\section*{Energy balance at an interface lit from inside an absorbing medium}

A plane wave travels in a medium of complex refractive index $N_1=n_1+ik_1$ and meets, at normal incidence, a medium of index $N_2=n_2+ik_2$. Let $r$ and $t$ be the reflected and transmitted electric field amplitudes at the interface, each divided by the incident amplitude there. With the time factor $e^{-i\omega t}$ and the premises listed below, continuity of the energy flux gives
\begin{equation*}
T=1-|r|^2+2\,\frac{k_1}{n_1}\,\mathrm{Im}\,r ,
\qquad
T=\frac{n_2}{n_1}\,|t|^2 .
\end{equation*}
The term in $\mathrm{Im}\,r$ is the flux carried by the interference of the incident and reflected waves. With $R=|r|^2$, it makes $R+T$ differ from 1 unless $k_1\,\mathrm{Im}\,r=0$.

\subsection*{Premises and conventions}

\begin{enumerate}
\item \textbf{Geometry.} The interface is the plane $z=0$. It is sharp and carries no sheet current. Medium 1 adjoins it on the side $z<0$, and medium 2 fills the half-space $z>0$.

\item \textbf{Media.} Each medium is homogeneous, isotropic, linear, local and non-magnetic. Its relative permittivity $N_j^2$, with $j=1,2$, includes the response of both bound and conduction charges. We take $n_j>0$ and $k_j\ge 0$, so that $\mathrm{Im}\,N_j^2=2n_jk_j\ge0$.

\item \textbf{Fields.} The light is monochromatic, with angular frequency $\omega$ and vacuum wavelength $\lambda$. A physical field is the real part of its complex amplitude times $e^{-i\omega t}$. The amplitudes depend on $z$ alone, with the electric field $E(z)$ along $x$ and the magnetic field $H(z)$ along $y$. The axes $x,y,z$ are right-handed.

\item \textbf{Sources.} The sources lie on the side $z<0$, outside the region considered. Medium 2 contains no wave travelling towards $-z$.

\item \textbf{Signs and units.} The electric fields of the incident, reflected and transmitted waves are all measured along the same direction $+x$. An energy flux is positive when it points along $+z$. Units are SI, and a star denotes the complex conjugate.
\end{enumerate}

We write $q=\omega/c=2\pi/\lambda$ for the vacuum wavenumber, keeping the letter $k$ for extinction coefficients, and $Z_0=\mu_0c$ for the impedance of vacuum. These definitions give $\omega\mu_0=qZ_0$ and $\omega\varepsilon_0=q/Z_0$.

\subsection*{Plane waves in an absorbing medium}

With the chosen time factor, a time derivative becomes a multiplication by $-i\omega$. In a medium of index $N=n+ik$, the laws of Faraday and of Amp\`ere and Maxwell then read $\nabla\times\mathbf E=i\omega\mu_0\mathbf H$ and $\nabla\times\mathbf H=-i\omega\varepsilon_0N^2\mathbf E$. For the fields of premise 3, the $y$ component of $\nabla\times\mathbf E$ is $dE/dz$, and the $x$ component of $\nabla\times\mathbf H$ is $-dH/dz$. Hence
\begin{equation}
\frac{dE}{dz}=iqZ_0H ,
\qquad
Z_0\frac{dH}{dz}=iqN^2E .
\label{eq:maxwell}
\end{equation}
Differentiating the first equation and inserting the second gives $d^2E/dz^2=-q^2N^2E$, whose two independent solutions are $e^{iqNz}$ and $e^{-iqNz}$. The first, $e^{iqnz}e^{-qkz}$, has phase fronts that move towards $+z$, and for $k>0$ it decays in that direction. The second moves and decays towards $-z$. By the first of Eqs.~\eqref{eq:maxwell}, the magnetic field is given by $Z_0H=NE$ for the forward wave and by $Z_0H=-NE$ for the backward wave.

Let $E_0\ne0$ be the amplitude of the forward wave in medium 1 at $z=0$. The fields in medium 1 are
\begin{equation}
\begin{aligned}
E&=E_0\left(e^{iqN_1z}+r\,e^{-iqN_1z}\right),\\
Z_0H&=N_1E_0\left(e^{iqN_1z}-r\,e^{-iqN_1z}\right).
\end{aligned}
\label{eq:field1}
\end{equation}
By premise 4, those in medium 2 are
\begin{equation}
E=t\,E_0\,e^{iqN_2z},
\qquad
Z_0H=N_2\,t\,E_0\,e^{iqN_2z}.
\label{eq:field2}
\end{equation}
These expressions define $r$ and $t$, and they fix the interface as the plane to which both coefficients refer.

\subsection*{Amplitudes at the interface}

Integrate Eqs.~\eqref{eq:maxwell} over a thin interval containing $z=0$. With no sheet current the right-hand sides are bounded, so their integrals vanish as the interval shrinks. Therefore $E$ and $H$ are continuous. Equating \eqref{eq:field1} and \eqref{eq:field2} at $z=0$ gives
\begin{equation}
1+r=t ,
\qquad
N_1(1-r)=N_2\,t .
\label{eq:boundary}
\end{equation}
Substituting the first relation into the second gives $N_1-N_2=(N_1+N_2)\,r$. The sum $N_1+N_2$ has a positive real part, so we may divide by it and obtain the Fresnel coefficients
\begin{equation}
r=\frac{N_1-N_2}{N_1+N_2},
\qquad
t=\frac{2N_1}{N_1+N_2}.
\label{eq:fresnel}
\end{equation}

\subsection*{Energy flux and absorbed power}

The $z$ component of the Poynting vector is the product of the physical electric and magnetic fields. Writing each real part as half the sum of a complex quantity and its conjugate, we find
\begin{equation*}
\mathrm{Re}\left(Ee^{-i\omega t}\right)\mathrm{Re}\left(He^{-i\omega t}\right)
=\tfrac12\,\mathrm{Re}\left(EH^*\right)+\tfrac12\,\mathrm{Re}\left(EH\,e^{-2i\omega t}\right),
\end{equation*}
where $t$ in the exponents is the time. The second term averages to zero over a period, which leaves the mean flux
\begin{equation}
S(z)=\tfrac12\,\mathrm{Re}\left(EH^*\right).
\label{eq:poynting}
\end{equation}
Since $E$ and $H$ are continuous at $z=0$, so is $S$.

To find how the flux changes inside a medium, differentiate \eqref{eq:poynting} and use Eqs.~\eqref{eq:maxwell}:
\begin{equation*}
\frac{dS}{dz}
=\tfrac12\,\mathrm{Re}\left[\,iqZ_0|H|^2-\frac{iq}{Z_0}\,(N^2)^*\,|E|^2\right].
\end{equation*}
The first term in the bracket is imaginary and drops out. In the second, $(N^2)^*=n^2-k^2-2ink$, so the real part of $-i(N^2)^*$ is $-2nk$. Thus
\begin{equation}
\frac{dS}{dz}=-Q ,
\qquad
Q=\frac{q\,nk}{Z_0}\,|E|^2\ge0 .
\label{eq:theorem}
\end{equation}
The field induces the current density $-i\omega\varepsilon_0(N^2-1)E$ and does work on it at the mean rate $\tfrac12\omega\varepsilon_0\,\mathrm{Im}(N^2)\,|E|^2$ per unit volume, which equals $Q$. Equation~\eqref{eq:theorem} is therefore Poynting's theorem for this geometry: the flux lost between two planes is the power absorbed between them per unit area.

For a forward wave alone, $Z_0H=NE$, and \eqref{eq:poynting} gives $S=n|E|^2/(2Z_0)$. For a backward wave alone it gives the same expression with a minus sign. The incident wave, taken by itself, would thus carry at the interface the flux
\begin{equation}
S_0=\frac{n_1|E_0|^2}{2Z_0}.
\label{eq:S0}
\end{equation}
The reflected wave by itself would carry $|r|^2S_0$ away from the interface, and the transmitted wave carries $n_2|t|^2|E_0|^2/(2Z_0)$ into medium 2. We define the reflectance and the transmittance as the ratios of these single-wave fluxes to $S_0$:
\begin{equation}
R=|r|^2 ,
\qquad
T=\frac{n_2}{n_1}\,|t|^2 .
\label{eq:RT}
\end{equation}
Medium 2 contains a single wave, so $TS_0$ is the total flux just behind the interface. Medium 1 contains two waves, and its total flux has to be computed from their summed fields, because \eqref{eq:poynting} is quadratic in the fields.

\subsection*{The total flux in the incident medium}

Abbreviate the two waves in \eqref{eq:field1} as $a=e^{iqN_1z}$ and $b=r\,e^{-iqN_1z}$. Then $E=E_0(a+b)$ and $Z_0H=N_1E_0(a-b)$. The total flux in units of $S_0$ is
\begin{equation}
s(z)=\frac{S(z)}{S_0}
=\frac{1}{n_1}\,\mathrm{Re}\left[N_1^*\,(a+b)(a^*-b^*)\right].
\label{eq:sdef}
\end{equation}
Multiplying out the two brackets gives
\begin{equation*}
(a+b)(a^*-b^*)=|a|^2-|b|^2+ba^*-ab^*
=|a|^2-|b|^2+2i\,\mathrm{Im}(ba^*),
\end{equation*}
because $ab^*$ is the conjugate of $ba^*$. The single-wave terms are real, and the cross term is imaginary. On multiplication by $N_1^*=n_1-ik_1$, the real part receives the single-wave terms through $n_1$ and the cross term through $-ik_1$:
\begin{equation}
\mathrm{Re}\left[N_1^*(a+b)(a^*-b^*)\right]
=n_1\left(|a|^2-|b|^2\right)+2k_1\,\mathrm{Im}(ba^*).
\label{eq:realpart}
\end{equation}

Introduce the absorption coefficient $\alpha$ and the fringe wavenumber $\beta$ of medium 1,
\begin{equation}
\alpha=2qk_1 ,
\qquad
\beta=2qn_1 .
\label{eq:alphabeta}
\end{equation}
The three products in \eqref{eq:realpart} are then
\begin{equation}
|a|^2=e^{-\alpha z},
\qquad
|b|^2=R\,e^{\alpha z},
\qquad
ba^*=r\,e^{-iq(N_1+N_1^*)z}=r\,e^{-i\beta z}.
\label{eq:products}
\end{equation}
Inserting them in \eqref{eq:sdef} gives the flux at any plane in medium 1:
\begin{equation}
s(z)=e^{-\alpha z}-R\,e^{\alpha z}+J(z),
\qquad
J(z)=2\,\frac{k_1}{n_1}\,\mathrm{Im}\left(r\,e^{-i\beta z}\right).
\label{eq:flux}
\end{equation}
The first term is the flux of the incident wave alone, and the second is that of the reflected wave alone. The third, $J$, is the interference flux. It oscillates with the period $2\pi/\beta=\lambda/(2n_1)$. Its amplitude $2(k_1/n_1)|r|$ is independent of $z$, since the decay of one wave and the growth of the other along $z$ cancel in the product $ba^*$.

The factor $k_1/n_1$ has a meaning in terms of phase. Write
\begin{equation}
N_j=|N_j|\,e^{i\theta_j},
\qquad
\tan\theta_j=\frac{k_j}{n_j},
\qquad
0\le\theta_j<\frac{\pi}{2}.
\label{eq:theta}
\end{equation}
By $Z_0H=N_jE$, the magnetic field of a forward wave lags behind its electric field by the phase $\theta_j$. For $\theta_1=0$ the cross term in $EH^*$ is imaginary and carries no mean flux. For $\theta_1>0$ the factor $e^{-i\theta_1}$ in $N_1^*$ turns it in the complex plane and gives it a real part proportional to $\sin\theta_1$. The normalising flux $S_0$ is proportional to $\cos\theta_1$, so the ratio contains $\tan\theta_1$.

\subsection*{The balance at the interface}

Just in front of the interface, Eq.~\eqref{eq:flux} gives $s(0)=1-R+J(0)$. Just behind it, the flux in the same units is $T$. The two are equal because $S$ is continuous, and so
\begin{equation}
\boxed{\;T=1-|r|^2+2\,\frac{k_1}{n_1}\,\mathrm{Im}\,r\;}
\label{eq:result}
\end{equation}
under premises 1 to 5, for any strength of absorption in either medium. Equivalently,
\begin{equation}
R+T=1+C ,
\qquad
C=J(0)=2\,\frac{k_1}{n_1}\,\mathrm{Im}\,r .
\label{eq:C}
\end{equation}
We call $C$ the interference correction. Since $n_1$ is positive and finite, $R+T=1$ holds if and only if $k_1\,\mathrm{Im}\,r=0$.

The result can also be obtained in terms of the optical constants. Put
\begin{equation*}
\Delta=|N_1+N_2|^2=(n_1+n_2)^2+(k_1+k_2)^2 .
\end{equation*}
Multiply the numerator and the denominator of $r$ in \eqref{eq:fresnel} by $N_1^*+N_2^*$. The numerator becomes $|N_1|^2-|N_2|^2+2i\,\mathrm{Im}(N_1N_2^*)$, with $\mathrm{Im}(N_1N_2^*)=k_1n_2-n_1k_2$, so that
\begin{equation}
\mathrm{Re}\,r=\frac{|N_1|^2-|N_2|^2}{\Delta},
\qquad
\mathrm{Im}\,r=\frac{2\,(k_1n_2-n_1k_2)}{\Delta}.
\label{eq:reim}
\end{equation}
Using $|N_1+N_2|^2-|N_1-N_2|^2=4(n_1n_2+k_1k_2)$ for the reflectance, we find
\begin{equation}
\begin{aligned}
1-R&=\frac{4\,(n_1n_2+k_1k_2)}{\Delta},\\
C&=\frac{4k_1\,(k_1n_2-n_1k_2)}{n_1\Delta},\\
T&=\frac{4n_2\,(n_1^2+k_1^2)}{n_1\Delta}.
\end{aligned}
\label{eq:closed}
\end{equation}
When the first two lines are added over the common denominator $n_1\Delta$, the terms $\pm4n_1k_1k_2$ cancel. What remains is $4n_2(n_1^2+k_1^2)$, the numerator of the third line, which confirms \eqref{eq:result} directly from the Fresnel coefficients.

\subsection*{Sign and size of the correction}

Let $\delta=\theta_1-\theta_2$ and $\rho=|N_2|/|N_1|$. Then $k_1n_2-n_1k_2=|N_1|^2\rho\sin\delta$ and $\Delta=|N_1|^2(1+\rho^2+2\rho\cos\delta)$, and the second line of \eqref{eq:closed} becomes
\begin{equation}
C=\frac{4\tan\theta_1\,\sin\delta}{\rho+\rho^{-1}+2\cos\delta}.
\label{eq:polar}
\end{equation}
By \eqref{eq:theta}, $|\delta|<\pi/2$, so the denominator is positive. For an absorbing incident medium, $C$ therefore has the sign of $\delta$. The sum $R+T$ exceeds 1 when $k_1/n_1>k_2/n_2$ and falls below 1 when $k_1/n_1<k_2/n_2$.

The correction vanishes in two cases. The first is a transparent incident medium, $k_1=0$, whatever the absorption of medium 2. The second is $k_1/n_1=k_2/n_2$, for which $N_2/N_1$ and hence $r$ are real.

Because $\rho+\rho^{-1}\ge2$ and $\sin\delta/(1+\cos\delta)=\tan(\delta/2)$, Eq.~\eqref{eq:polar} gives the bound
\begin{equation}
|C|\le 2\tan\theta_1\,\tan\frac{|\delta|}{2},
\label{eq:bound}
\end{equation}
which is reached for $|N_1|=|N_2|$. For weak absorption in medium 1, expanding the second line of \eqref{eq:closed} in $k_1$ at fixed $n_1$ and $N_2$ gives
\begin{equation}
C=-\frac{4k_1k_2}{(n_1+n_2)^2+k_2^2}+O(k_1^2).
\label{eq:weak}
\end{equation}
The correction is thus of first order in $k_1$ when medium 2 absorbs. When medium 2 is transparent, the linear term vanishes, and \eqref{eq:closed} gives $C=4k_1^2n_2/(n_1\Delta)$, which is of second order.

The first line of \eqref{eq:closed} is positive, so $R<1$ under our premises. To find the corresponding limit on $T$, hold $N_1$ fixed and vary $N_2$. The third line of \eqref{eq:closed} decreases as $k_2$ grows, so its largest value lies at $k_2=0$, where
\begin{equation*}
T=\frac{4|N_1|^2}{n_1\left(n_2+|N_1|^2/n_2+2n_1\right)} .
\end{equation*}
The sum $n_2+|N_1|^2/n_2$ is smallest at $n_2=|N_1|$. With $n_1=|N_1|\cos\theta_1$, this gives
\begin{equation}
T_{\max}=\frac{2}{\cos\theta_1\,(1+\cos\theta_1)} .
\label{eq:Tmax}
\end{equation}
This maximum equals 1 for $k_1=0$ and exceeds 1 for every $k_1>0$. A value $T>1$ is compatible with energy conservation, because $T$ is measured against the single-wave flux $S_0$, whereas the total flux arriving at the interface is $(1-R+C)S_0$.

\subsection*{The same term in the absorbed power}

The interference flux varies with $z$, so by \eqref{eq:theorem} it has a counterpart in the absorption. In medium 1,
\begin{equation*}
|E|^2=|E_0|^2\left[\,|a|^2+|b|^2+2\,\mathrm{Re}(ba^*)\right].
\end{equation*}
Inserting this in \eqref{eq:theorem}, dividing by \eqref{eq:S0} and using \eqref{eq:products}, we obtain
\begin{equation}
\frac{Q(z)}{S_0}
=\alpha\left[e^{-\alpha z}+R\,e^{\alpha z}+2\,\mathrm{Re}\left(r\,e^{-i\beta z}\right)\right].
\label{eq:Q}
\end{equation}
The first two terms are the absorption that each wave would undergo alone. The third is the change in absorption caused by the interference fringes. Differentiating $J$ in \eqref{eq:flux}, and noting that $\beta k_1/n_1=\alpha$, gives
\begin{equation}
-\frac{dJ}{dz}=2\alpha\,\mathrm{Re}\left(r\,e^{-i\beta z}\right),
\label{eq:dJ}
\end{equation}
which is that third term. The interference flux therefore moves energy from the dark fringes, where less is absorbed than the two waves would lose separately, to the bright fringes, where more is absorbed.

Now take a layer $-d<z<0$ lying within medium 1. Let $A$ be the power it absorbs per unit area, in units of $S_0$. Integrating \eqref{eq:Q} term by term, with \eqref{eq:dJ} for the last term, gives $A=A_i+A_r+A_x$, where
\begin{equation}
A_i=e^{\alpha d}-1 ,
\qquad
A_r=R\left(1-e^{-\alpha d}\right),
\qquad
A_x=J(-d)-C .
\label{eq:parts}
\end{equation}
The subscripts denote the incident wave, the reflected wave and their cross term. Adding the three parts and comparing with \eqref{eq:flux} and \eqref{eq:C} gives
\begin{equation}
s(-d)=A+T .
\label{eq:layer}
\end{equation}
The total flux entering the layer equals the power absorbed in it plus the flux passed to medium 2.

To isolate $C$, write $r=|r|e^{i\varphi}$, with $-\pi<\varphi\le\pi$. Then $J(-d)=2(k_1/n_1)|r|\sin(\varphi+\beta d)$, which vanishes at the distances
\begin{equation}
d_m=\frac{m\pi-\varphi}{\beta}
\label{eq:nodes}
\end{equation}
for integers $m$. For any such distance that is positive and lies within medium 1, Eq.~\eqref{eq:parts} reduces to
\begin{equation}
A_x=-C .
\label{eq:deficit}
\end{equation}
An excess of $R+T$ over 1 is thus matched by an equal reduction of the absorption between that plane and the interface, relative to the sum for the two separate waves. A shortfall of $R+T$ is matched by an equal increase.

\subsection*{A film lit from a transparent ambient}

To relate $S_0$ to the flux of an external beam, let medium 1 be a film occupying $-d<z<0$. For $z<-d$ there is a transparent ambient of real index $n_a>0$, and the plane $z=-d$ is a second sharp interface without sheet current. Let $E_a$ be the incident amplitude in the ambient at that plane, and let $r_sE_a$ be the amplitude reflected by the whole stack. With $p=e^{iqN_1d}$, continuity of $E$ and $H$ at $z=-d$ requires
\begin{equation*}
E_a(1+r_s)=\frac{E_0}{p}\left(1+rp^2\right),
\qquad
n_aE_a(1-r_s)=\frac{N_1E_0}{p}\left(1-rp^2\right).
\end{equation*}
Multiply the first equation by $n_a$. Adding the second equation to it eliminates $r_s$ and gives $E_0$, and subtracting the second then gives $r_s$:
\begin{equation}
\frac{E_0}{E_a}=\frac{t_a\,p}{1+r_a\,rp^2},
\qquad
r_s=\frac{r_a+rp^2}{1+r_a\,rp^2}.
\label{eq:stack}
\end{equation}
Here $r_a=(n_a-N_1)/(n_a+N_1)$ and $t_a=2n_a/(n_a+N_1)$ are the coefficients \eqref{eq:fresnel} of the upper surface. The denominator cannot vanish, since $|r_a|<1$, $|r|<1$ and $|p|\le1$.

The external beam carries the flux $S_a=n_a|E_a|^2/(2Z_0)$, so the conversion factor between the two normalisations is
\begin{equation}
g=\frac{S_0}{S_a}=\frac{n_1}{n_a}\left|\frac{E_0}{E_a}\right|^2 .
\label{eq:g}
\end{equation}
The ambient has zero extinction coefficient, so its interference flux vanishes, and the total flux in it is $(1-|r_s|^2)S_a$. By continuity this equals $s(-d)S_0$. Equation~\eqref{eq:layer} then gives
\begin{equation}
|r_s|^2+gA+gT=1 .
\label{eq:sum}
\end{equation}
The three terms are the fractions of the external beam that are reflected, absorbed in the film and delivered to medium 2. They are non-negative and add up to 1, so $gT\le1$ even where $T>1$. Replacing $T$ by $1-R$ would change the delivered fraction by $-gC$, a relative error of $-C/T$.

\subsection*{The formula in other sign conventions}

With the time factor $e^{+i\omega t}$, the same physical fields are described by the conjugate amplitudes. The index becomes $n_1-ik_1$, with the same $k_1\ge0$, and the reflection coefficient becomes $\tilde r=r^*$. Alternatively, one may keep $e^{-i\omega t}$ and define the reflection coefficient by the magnetic fields, which by \eqref{eq:field1} gives $r_H=-r$. Each change alone reverses the imaginary part of the coefficient, so that
\begin{equation}
C=2\,\frac{k_1}{n_1}\,\mathrm{Im}\,r
=-2\,\frac{k_1}{n_1}\,\mathrm{Im}\,\tilde r
=-2\,\frac{k_1}{n_1}\,\mathrm{Im}\,r_H .
\label{eq:conventions}
\end{equation}
The values of $R$, $T$ and $C$, and their expressions \eqref{eq:closed}, are the same in all three conventions.

\subsection*{Numerical illustration: a model of TiN on W}

Consider light of vacuum wavelength $\lambda=633$~nm that travels inside a TiN barrier film and reaches a W contact. We represent the two conductors by a model with the assumed round indices
\begin{equation*}
N_1=1.5+2.0\,i \quad\text{(barrier)},
\qquad
N_2=3.5+3.0\,i \quad\text{(contact)}.
\end{equation*}
The film has an assumed thickness $d=20$~nm and is lit from vacuum, $n_a=1$. All the numbers that follow are results of this model and are not measured properties of TiN or W.

At the buried interface, Eq.~\eqref{eq:fresnel} gives
\begin{equation*}
r=-0.300+0.100\,i ,
\qquad
t=0.700+0.100\,i .
\end{equation*}
From \eqref{eq:RT} and \eqref{eq:C},
\begin{equation*}
R=0.1000,
\qquad
T=1.1667,
\qquad
C=0.2667.
\end{equation*}
The sum $R+T=1.2667$ exceeds 1 by $C$, as \eqref{eq:result} requires. The correction is positive because $k_1/n_1=1.33$ is larger than $k_2/n_2=0.857$, and it lies below the bound \eqref{eq:bound}, which here is $0.293$. The transmittance exceeds 1 and lies below $T_{\max}=2.08$.

How far does $T$ depart from $1-R$ as the absorption of the incident medium changes? The plot shows both quantities and their difference $C$ against $k_1$, with $n_1=1.5$ and $N_2=3.5+3.0\,i$ held fixed. The correction vanishes at $k_1=0$ and at $k_1=n_1k_2/n_2=1.29$, is negative between these values, and beyond the second grows until it carries $T$ above 1, while $1-R$ stays below 1 throughout.

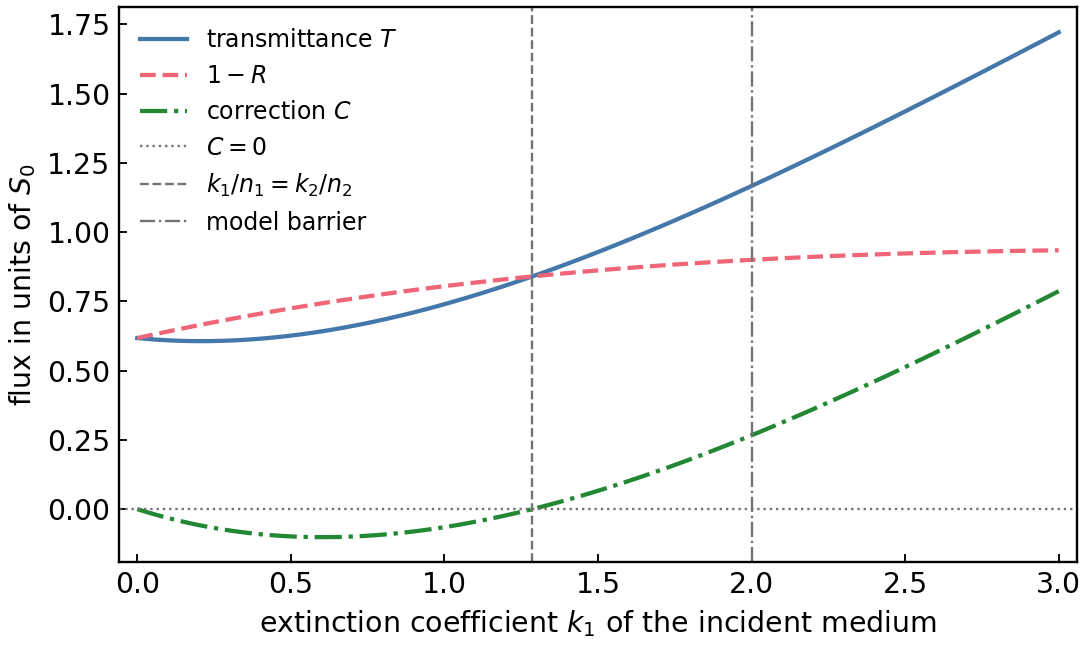

Inside the barrier, the decay length of the single-wave flux is $1/\alpha=25.2$~nm, and the fringe period is $\lambda/(2n_1)=211$~nm. The reflection phase is $\varphi=2.82$~rad. By \eqref{eq:nodes}, the nearest plane with zero interference flux lies at $d_1=10.8$~nm from the contact, which is within the film. Between the contact and that plane the phase of $r\,e^{-i\beta z}$ runs from $\varphi>\pi/2$ to $\pi$, so the cross term in \eqref{eq:Q} is negative throughout. The table lists the terms of \eqref{eq:parts} and \eqref{eq:layer}, in units of $S_0$, for this layer and for the whole film.

\begin{center}
\begin{tabular}{lrr}
\hline
 & Layer of thickness $d_1$ & Whole film \\
\hline
Incident wave alone, $A_i$ & $0.5357$ & $1.2124$ \\
Reflected wave alone, $A_r$ & $0.0349$ & $0.0548$ \\
Cross term, $A_x$ & $-0.2667$ & $-0.4947$ \\
Total absorbed, $A$ & $0.3039$ & $0.7725$ \\
Passed to the contact, $T$ & $1.1667$ & $1.1667$ \\
Total flux entering, $s$ & $1.4706$ & $1.9392$ \\
\hline
\end{tabular}
\end{center}

In each column the entering flux equals $A+T$. In the first, the cross term equals $-C$, in agreement with \eqref{eq:deficit}: the excess of $R+T$ is power that destructive interference leaves unabsorbed in the last $10.8$~nm of the barrier.

For the external beam, Eqs.~\eqref{eq:stack} and \eqref{eq:g} give $g=0.2364$. The three fractions in \eqref{eq:sum} are
\begin{equation*}
|r_s|^2=0.5416,
\qquad
gA=0.1826,
\qquad
gT=0.2758,
\end{equation*}
and they add up to 1. The model contact thus receives $27.6$\,\% of the incident power. Setting $T=1-R$ at the buried interface would give $21.3$\,\%, which is too low by $22.9$\,\% of the correct value.